\section*{Zero-range interaction in three dimensions: Bethe--Peierls condition and Fermi--Huang pseudopotential}

\subsection*{1. Premises and conventions}

\begin{itemize}
\item One particle of mass $m$ moves about a fixed centre at $r=0$. For $r>0$ it is free:
\begin{equation}
-\frac{\hbar^2}{2m}\nabla^2\psi = E\psi . \label{free}
\end{equation}
\item States are locally square integrable. Bound states are square integrable over all space.
\item The Hamiltonian is symmetric (Hermitian) and rotationally invariant.
\item The time factor is $e^{-iEt/\hbar}$, so $e^{ikr}/r$ with $k>0$ is an outgoing wave.
\item The scattering amplitude $f$ is defined by $\psi\to e^{ikz}+f\,e^{ikr}/r$ at large $r$.
\item The parameter $a$ introduced below is real, finite and non-zero.
\end{itemize}

\subsection*{2. The interaction acts on the s wave}

For angular momentum $l$, the solutions of \eqref{free} behave near the origin as $r^l$ or $r^{-l-1}$. The norm of the second kind contains
\begin{equation}
\int_0 r^{-2l-2}\,r^2\,dr=\int_0 r^{-2l}\,dr ,
\end{equation}
which diverges for $l\ge 1$ and converges for $l=0$. Hence waves with $l\ge1$ are the regular free ones. For $l=0$ both solutions are admissible, and a boundary condition must select their combination.

Write the s wave as $\psi=u(r)/r$, with $u$ twice continuously differentiable up to $r=0$. Then \eqref{free} becomes
\begin{equation}
-\frac{\hbar^2}{2m}u''=Eu ,\qquad r>0. \label{radial}
\end{equation}

\subsection*{3. Bethe--Peierls condition}

Take two s-wave states $u,v$ that vanish, with their derivatives, at infinity. Symmetry of the Hamiltonian requires
\begin{equation}
0=\int_0^\infty\left(v^*u''-v^{*\prime\prime}u\right)dr
=-\left[v^*u'-v^{*\prime}u\right]_{r=0}. \label{herm}
\end{equation}
If $u(0)=0$ for every state, the s wave is free. Suppose instead that some state has $u(0)\neq0$.

\begin{itemize}
\item Setting $v=u$ in \eqref{herm} shows that $u^*(0)u'(0)$ is real. So $u'(0)/u(0)$ is real; call it $-1/a$.
\item Keeping this $u$ and letting $v$ be any other state, \eqref{herm} gives $v^{*\prime}(0)=-v^*(0)/a$, hence $v'(0)=-v(0)/a$.
\end{itemize}

All states therefore share one condition,
\begin{equation}
\boxed{\;\left.\frac{(r\psi)'}{r\psi}\right|_{r=0}=-\frac1a\;}\qquad\text{that is}\qquad u(0)+a\,u'(0)=0 . \label{BP}
\end{equation}
The second form also covers $u(0)=0$. Conversely, \eqref{BP} makes the boundary term in \eqref{herm} vanish.

At $E=0$, \eqref{radial} and \eqref{BP} give $u\propto 1-r/a$. For $a>0$ this function has its node at $r=a$.

\subsection*{4. Equivalent pseudopotential}

\textbf{Laplacian at the origin.} Let $\varphi$ be a smooth test function of compact support. Apply Green's theorem to the region $r>\varepsilon$, whose outward normal on the small sphere is $-\hat{\mathbf r}$:
\begin{equation}
\int_{r>\varepsilon}\left(\psi\nabla^2\varphi-\varphi\nabla^2\psi\right)d^3r
=-\varepsilon^2\oint\left(\psi\,\partial_r\varphi-\varphi\,\partial_r\psi\right)d\Omega . \label{green}
\end{equation}
With $\psi=u/r$,
\begin{equation}
\varepsilon^2\psi=\varepsilon u(\varepsilon)\to0,\qquad
\varepsilon^2\partial_r\psi=\varepsilon u'(\varepsilon)-u(\varepsilon)\to-u(0).
\end{equation}
The right side of \eqref{green} tends to $-4\pi u(0)\varphi(0)$. For $r>0$, $\nabla^2\psi=u''/r$. As distributions, therefore,
\begin{equation}
\nabla^2\frac{u}{r}=\frac{u''}{r}-4\pi u(0)\,\delta^3(\mathbf r). \label{lap}
\end{equation}

\textbf{Potential.} Define
\begin{equation}
\boxed{\;V\psi=g\,\delta^3(\mathbf r)\,\frac{\partial}{\partial r}(r\psi),\qquad g=\frac{2\pi\hbar^2a}{m}\;} \label{FH}
\end{equation}
with the derivative taken before the limit $r\to0$. On an s wave, $V\psi=g\,u'(0)\,\delta^3(\mathbf r)$. A part of $\psi$ proportional to $1/r$ contributes nothing, since $\partial_r(r\cdot 1/r)=0$. A part regular at the origin contributes its value there. For $l\ge1$ that value is zero, so $V$ leaves these waves free.

\textbf{Equivalence.} Insert \eqref{lap} and \eqref{FH} into $-(\hbar^2/2m)\nabla^2\psi+V\psi=E\psi$:
\begin{equation}
-\frac{\hbar^2}{2m}\frac{u''}{r}
+\left[\frac{2\pi\hbar^2}{m}u(0)+g\,u'(0)\right]\delta^3(\mathbf r)
=E\,\frac ur . \label{full}
\end{equation}
For $r>0$ this is \eqref{radial}. The remaining term is concentrated at the origin, so its bracket must vanish:
\begin{equation}
\frac{2\pi\hbar^2}{m}\left[u(0)+a\,u'(0)\right]=0 .
\end{equation}
This is \eqref{BP}. Read backwards, \eqref{radial} and \eqref{BP} imply \eqref{full}. The two formulations have the same solutions.

\subsection*{5. Scattering}

Let $E=\hbar^2k^2/2m$ with $k>0$. The incident wave $e^{ikz}$ has the angular average $\sin(kr)/(kr)$. Its components with $l\ge1$ stay free, so the scattered wave is purely s wave and
\begin{equation}
u_k(r)=\frac{\sin kr}{k}+f\,e^{ikr},\qquad u_k(0)=f,\qquad u_k'(0)=1+ikf .
\end{equation}
Condition \eqref{BP} reads $f+a(1+ikf)=0$. Dividing by $a$ and solving,
\begin{equation}
\boxed{\;f=-\frac{1}{1/a+ik}\;} \label{f}
\end{equation}

\begin{itemize}
\item As $k\to0$, $f\to-a$: the parameter $a$ is the scattering length.
\item Multiplying numerator and denominator by $1/a-ik$ gives
\begin{equation}
\operatorname{Im}f=\frac{k}{1/a^2+k^2}=k|f|^2 ,
\end{equation}
which is the optical theorem for a pure s wave.
\end{itemize}

\subsection*{6. Bound state}

\textbf{s wave.} Put $E=-\hbar^2\kappa^2/2m$ with $\kappa>0$. Equation \eqref{radial} has the solutions $e^{\pm\kappa r}$, and square integrability leaves $u=Ce^{-\kappa r}$. Condition \eqref{BP} becomes $C(1-a\kappa)=0$, so
\begin{equation}
\kappa=\frac1a .
\end{equation}
Since $\kappa>0$, a solution exists if $a>0$ and none exists if $a<0$.

\textbf{Normalisation.}
\begin{equation}
1=4\pi C^2\int_0^\infty e^{-2\kappa r}dr=\frac{2\pi C^2}{\kappa}
\quad\Rightarrow\quad C=\sqrt{\frac{\kappa}{2\pi}} ,
\end{equation}
with $C$ chosen positive. Hence, for $a>0$,
\begin{equation}
\boxed{\;E=-\frac{\hbar^2}{2ma^2},\qquad
\psi=\sqrt{\frac{\kappa}{2\pi}}\,\frac{e^{-\kappa r}}{r},\qquad \kappa=\frac1a\;} \label{bound}
\end{equation}

\textbf{No other bound state.}
\begin{itemize}
\item $E\le0$, $l\ge1$: the radial function $u_l=r\psi_l$ obeys $u_l''=[\kappa^2+l(l+1)/r^2]u_l$ with $\kappa\ge0$ and starts as $r^{l+1}$. It is positive, increasing and convex, so it is not square integrable.
\item $E=0$, $l=0$: $u\propto1-r/a$ is not square integrable.
\item $E>0$: $u_l$ tends to a sinusoid of constant non-zero amplitude and is not square integrable.
\end{itemize}

\textbf{Pole of $f$.} Equation \eqref{f} can be written $f=i/(k-i/a)$. For $a>0$ the pole $k=i\kappa$ turns $e^{ikr}$ into the decaying $e^{-\kappa r}$ of \eqref{bound}. For $a<0$ the pole gives $e^{r/|a|}$, which grows and is no bound state.

\textbf{Orthogonality.} With $\kappa=1/a$, multiplying $u_k$ by $\kappa+ik$ gives
\begin{equation}
(\kappa+ik)u_k=\frac{\kappa}{k}\sin kr-\cos kr .
\end{equation}
Its overlap with $e^{-\kappa r}$ is
\begin{equation}
\frac{\kappa}{k}\,\frac{k}{\kappa^2+k^2}-\frac{\kappa}{\kappa^2+k^2}=0 ,
\end{equation}
as symmetry of the Hamiltonian demands for different energies.

All three curves leave $r=0$ with the same slope, the one that condition \eqref{BP} prescribes, and separate only further out. They show $u(r)/u(0)$ against $r/a$ for $a>0$: the bound state, the zero-energy solution and a scattering state with $ka=2$.

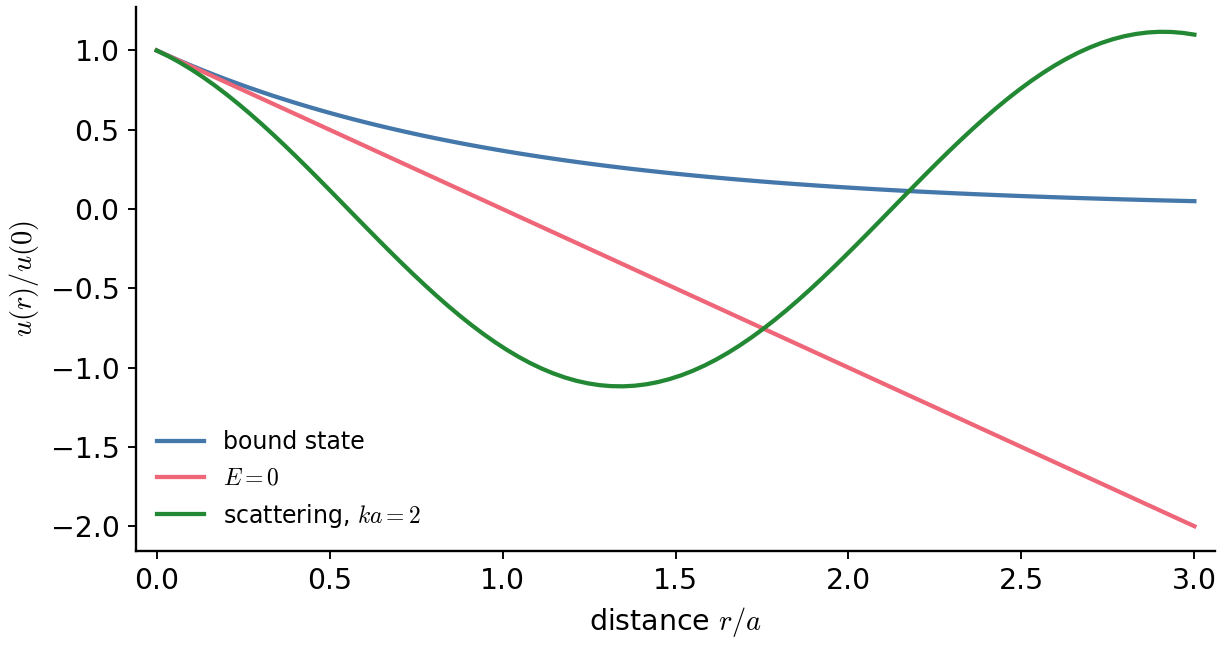

\subsection*{7. Two measures of size}

The radial probability density is $4\pi r^2|\psi|^2=2\kappa e^{-2\kappa r}$. Therefore
\begin{equation}
\langle r\rangle=\int_0^\infty 2\kappa\,r\,e^{-2\kappa r}dr=\frac{1}{2\kappa}=\frac a2,
\qquad
P(r>a)=\int_a^\infty2\kappa e^{-2\kappa r}dr=e^{-2}. \label{size}
\end{equation}

\subsection*{8. Numerical illustration: a model anion}

\textbf{Model.} One electron of mass $m_e$ is bound in an s wave to a fixed neutral core, represented by the zero-range interaction. The energy $A$ needed to detach the electron is an assumed parameter of the model, 0.5 eV, so $E=-A$. Equation \eqref{bound} then fixes the interaction:
\begin{equation}
\kappa=\frac{\sqrt{2m_eA}}{\hbar},\qquad a=\frac{\hbar}{\sqrt{2m_eA}} .
\end{equation}

\textbf{Results of the model.}
\begin{itemize}
\item Decay constant $\kappa$: 3.62 nm$^{-1}$.
\item Scattering length $a$: 0.276 nm.
\item Pseudopotential strength $g=2\pi\hbar^2a/m_e$: 0.132 eV\,nm$^3$.
\item Mean distance $\langle r\rangle=a/2$: 0.138 nm.
\item Probability of finding the electron beyond $r=a$: 0.135.
\end{itemize}

The positive $g$ accompanies a bound state because $V$ acts on $\partial_r(r\psi)$. For \eqref{bound} this derivative at the origin is $-\kappa C$, opposite in sign to $r\psi=C$.